DISC CONTACT ON A RESISTIVE SHEET: FOUR AMPLITUDES GIVE THE BESSEL FORMULA

A metal disc of radius r₁ lies on a thin conducting layer. A second contact surrounds it, starts at radius r₂ > r₁ and extends outward without end. The resistance R between the two metals follows from a model with four basis functions, one amplitude each.

1. Premises and conventions

- The layer has the same sheet resistance Rsh under both metals and in the gap. It is thin enough for its potential V to depend on r alone.
- Each metal is an equipotential: the disc is at V₀ > 0, the outer contact at 0.
- The contacts are linear: the current density from metal into layer is (V_metal − V)/ρc, with ρc the contact resistivity.
- Current i(r) in the layer counts as positive outward. J is the total current, so R = V₀/J.
- I₀, I₁, K₀ and K₁ are modified Bessel functions.

Ohm's law in the layer and current conservation under a metal read

i = −(2πr/Rsh) dV/dr
di/dr = 2πr (V_metal − V)/ρc

Define the transfer length L = √(ρc/Rsh), the scaled radius s = r/L and the scaled potential v = V/V₀. Eliminating i gives, under a metal,

(1/s) d/ds (s dv/ds) = v − v_metal

In the gap no current crosses the surface, so s dv/ds is constant there.

2. The four basis functions

Each of the three regions has two independent solutions, which makes six amplitudes. Two of them vanish:

- K₀ under the disc would need a current source at the point r = 0.
- I₀ under the outer contact would grow without bound as s → ∞.

What remains is

disc: v = 1 − a I₀(s)
gap: v = b − g ln s
outer contact: v = d K₀(s)

Since I₀′ = I₁ and K₀′ = −K₁, the quantity −s dv/ds equals a s I₁(s), g and d s K₁(s) in the three regions. In the gap the layer carries the whole current, so J = 2πV₀g/Rsh and

R = Rsh/(2πg)

The model therefore has to deliver one number, g.

3. Closed solution

Write x = r₁/L and y = r₂/L. Potential and current are continuous at both edges:

(1) a I₀(x) + b − g ln x = 1
(2) a x I₁(x) − g = 0
(3) b − g ln y − d K₀(y) = 0
(4) g − d y K₁(y) = 0

Equations (2) and (4) give a = g/[x I₁(x)] and d = g/[y K₁(y)]. Equation (3) then gives b = g ln y + g K₀(y)/[y K₁(y)]. Inserting a and b into (1) leaves g S = 1, with

S = ln(y/x) + I₀(x)/[x I₁(x)] + K₀(y)/[y K₁(y)]

In the original lengths this is the general statement:

R = (Rsh/2π) { ln(r₂/r₁) + (L/r₁) I₀(r₁/L)/I₁(r₁/L) + (L/r₂) K₀(r₂/L)/K₁(r₂/L) }

The three terms are the gap, the disc contact and the outer contact in series.

4. Numbers for a long transfer length

Take a model of a Ni/Au contact on p-type GaN with assumed Rsh = 25000 Ω per square and assumed ρc = 0.1 Ω cm². The radii are r₁ = 10 µm and r₂ = 20 µm. Then L = 20 µm, which is longer than the disc radius, and x = 0.500, y = 1.

Solving equations (1) to (4) as a 4 × 4 linear system gives

a = 0.8045
b = 0.07256
g = 0.1037
d = 0.1723

From this g, R = 38.36 kΩ. The general formula gives, term by term:

gap: 2.76 kΩ
disc contact: 32.8 kΩ
outer contact: 2.78 kΩ
sum: 38.36 kΩ

The disc contact supplies 85.6 % of the total. These values belong to the model with its assumed parameters.

Which of the three series terms sets R when the contact resistivity changes? The plot shows the terms and their sum against ρc, with Rsh = 25000 Ω per square, r₁ = 10 µm and r₂ = 20 µm held fixed. At the low end of ρc the gap supplies most of R, at the high end the disc contact does, and the outer contact stays below the disc contact throughout.

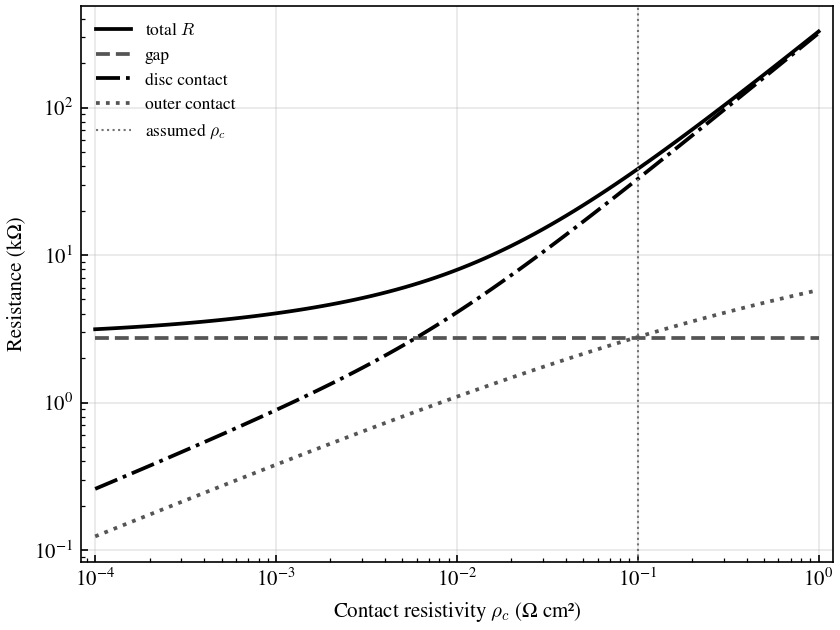

5. Second route: the heat

The dissipated power must equal V₀²/R. In units of 2πV₀²/Rsh this target is g. The layer contributes ∫ s (dv/ds)² ds over all regions. The two interfaces contribute ∫ s (v − v_metal)² ds. Together:

a² ∫₀ˣ s (I₀² + I₁²) ds = a² x I₀(x) I₁(x) = g² I₀(x)/[x I₁(x)]
g² ∫ₓʸ ds/s = g² ln(y/x)
d² ∫ᵧ^∞ s (K₀² + K₁²) ds = d² y K₀(y) K₁(y) = g² K₀(y)/[y K₁(y)]

The sum is g²S = g, as required. Each term of S thus also measures the heat released in its region.

6. What a small disc measures

For x → 0 the series are I₀(x) = 1 + x²/4 + O(x⁴) and x I₁(x) = (x²/2)[1 + x²/8 + O(x⁴)]. Their quotient is

I₀(x)/[x I₁(x)] = 2/x² + 1/4 + O(x²)

Multiplied by Rsh/2π, and with L² = ρc/Rsh, the disc contact becomes

R_disc ≈ ρc/(πr₁²) + Rsh/(8π)

The first part is a uniformly loaded interface. The second is the layer resistance under the disc. At the x used above, the two parts together differ from the full disc term by 0.031 %.

Suppose the whole R were assigned to a uniformly loaded disc. The apparent contact resistivity would be πr₁²R, and its ratio to the true one is

πr₁²R/ρc = x²S/2

Here the ratio is 1.21. The apparent value exceeds the true one, because R also contains the gap, the outer contact and the layer under the disc.

7. An outer contact of finite width

Let the outer metal and the layer both end at r₃, and write z = r₃/L. The function I₀ now returns with a fifth amplitude e:

outer contact: v = d K₀(s) + e I₀(s)

No current leaves the edge, so d K₁(z) = e I₁(z). With q = K₁(z)/I₁(z), the outer term of S becomes

(1/y) [K₀(y) + q I₀(y)]/[K₁(y) − q I₁(y)]

Subtract the earlier outer term and use the Wronskian I₀(y)K₁(y) + I₁(y)K₀(y) = 1/y. The increase of S is

ΔS = q / { y² K₁(y) [K₁(y) − q I₁(y)] }

It is positive, because K₁ falls and I₁ rises between y and z. As z → ∞, q → 0 and the four-amplitude result returns. For r₃ = 60 µm the model resistance rises by 0.29 %, to 38.47 kΩ. The outer contact may be treated as endless if ΔS/S lies below the relative accuracy wanted for R.